\section*{Does a pad limit spoil Donath's $N^{p-1/2}$ law?}

\textbf{Question.} Donath's hierarchical placement of $N$ cells gives a mean wire length that grows as $N^{p-1/2}$ for Rent exponent $1/2<p<1$, grows as $\log N$ for $p=1/2$, and saturates for $0<p<1/2$. The argument applies Rent's rule to every block, including the whole chip. My programmable gate array has 100000 cells and $p=$ 0.7. Suppose each cell has 4 terminals and the chip has 1000 pads (both assumed values). Rent's rule would demand 12649 pads. Does the law survive, and how much longer is the mean wire?

\textbf{Answer.} The exponent survives, but the prefactor rises. In this model your mean wire becomes 44\% longer.

\textbf{Where the assumption enters.} Take $N=4^L$ cells on a square grid, divided repeatedly into quadrants. Every net joins two terminals. Lengths are Manhattan distances in cell pitches, and wires to pads are not counted. By Rent's rule a block of $4^\ell$ cells has $k4^{p\ell}$ terminals, where $k$ is the number per cell. A wire between two of its quadrants uses two quadrant terminals; a wire leaving the block uses one. The block therefore contains
\begin{equation}
w_\ell=\tfrac12\left[4k\,4^{p(\ell-1)}-k\,4^{p\ell}\right]
\end{equation}
wires between quadrants. At $\ell=L$ the subtracted term is the pad count, set to $kN^p$. That is the assumption to drop.

Let wire ends be random within their quadrants, of side $\lambda=2^{\ell-1}$, with all six quadrant pairs equally likely. The four adjacent pairs have mean distance $\lambda+(\lambda^2-1)/(3\lambda)$, the two diagonal pairs $2\lambda$. The average is
\begin{equation}
r_\ell=\tfrac19\left(7\cdot2^\ell-4\cdot2^{-\ell}\right).
\end{equation}
Summing over the $N/4^\ell$ blocks at each level and dividing by the total of $k(N-N^p)/2$ wires gives, with $q=2^{2p-1}$ and $1/2<p<1$,
\begin{equation}
\bar\ell_0=\frac{2-q}{9(1-N^{p-1})}\left[\frac{7(N^{p-1/2}-1)}{q-1}-\frac{4(1-N^{p-3/2})}{4-q}\right].
\end{equation}

\textbf{The correction.} Let the chip have $T=(1-\delta)kN^p$ pads, and keep Rent's rule for all smaller blocks. The top quadrants keep their terminals, so the $\delta kN^p$ terminals that lose their pads pair up across the chip. This adds $\delta kN^p/2$ wires of mean length $r_L$. With $\varepsilon=N^{p-1}$,
\begin{equation}
\bar\ell_\delta=\frac{(1-\varepsilon)\bar\ell_0+\delta\varepsilon r_L}{1-(1-\delta)\varepsilon}.
\end{equation}
As $N\to\infty$ at fixed $\delta$, $\varepsilon\to0$, while $\varepsilon r_L$ and $\bar\ell_0$ both grow as $N^{p-1/2}$. Hence
\begin{equation}
\frac{\bar\ell_\delta}{\bar\ell_0}\to1+\delta\,\frac{q-1}{2-q}.
\end{equation}
The added wires are a vanishing fraction of the total, yet they change the mean by a finite factor. If $T$ stays fixed as $N$ grows, $\delta\to1$ and the factor tends to $1/(2-q)$.

\textbf{Your array.} Here $\delta=$ 0.921, and the leading correction is 43.2\%. The finite-$N$ formula raises the mean from 15.3 to 22.0 pitches, or by 44.1\%. Since 100000 is not a power of four, these values interpolate the closed forms in $N$. At the neighbouring sizes $4^8$ and $4^9$, with the same pads, the increases are 42.7\% and 46.0\%.

The mean wire length is plotted against $N$ on logarithmic axes for $p=$ 0.7 and $k=$ 4, once with the $kN^p$ pads of Rent's rule and once with the pad count held at 1000. Towards large $N$ the two curves run nearly parallel, with the pad-limited one higher: the exponent is the same and only the prefactor has risen.

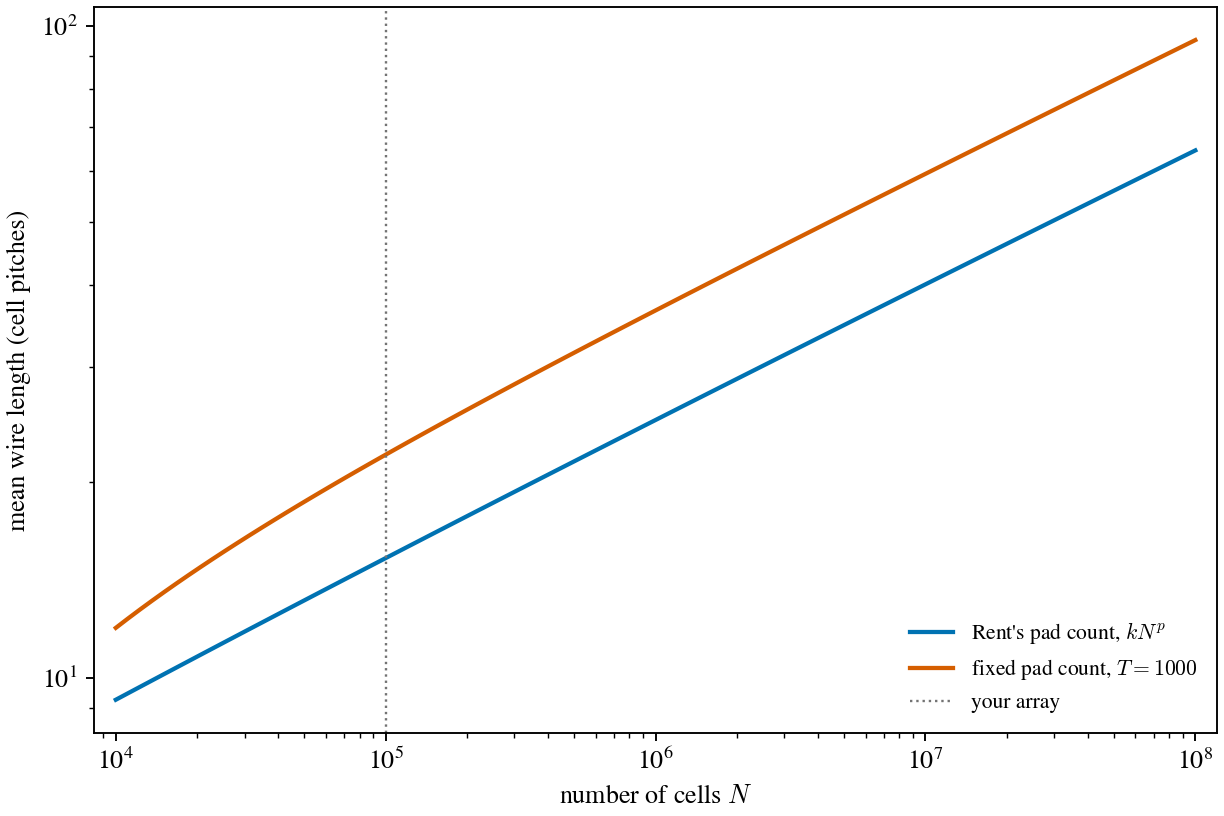

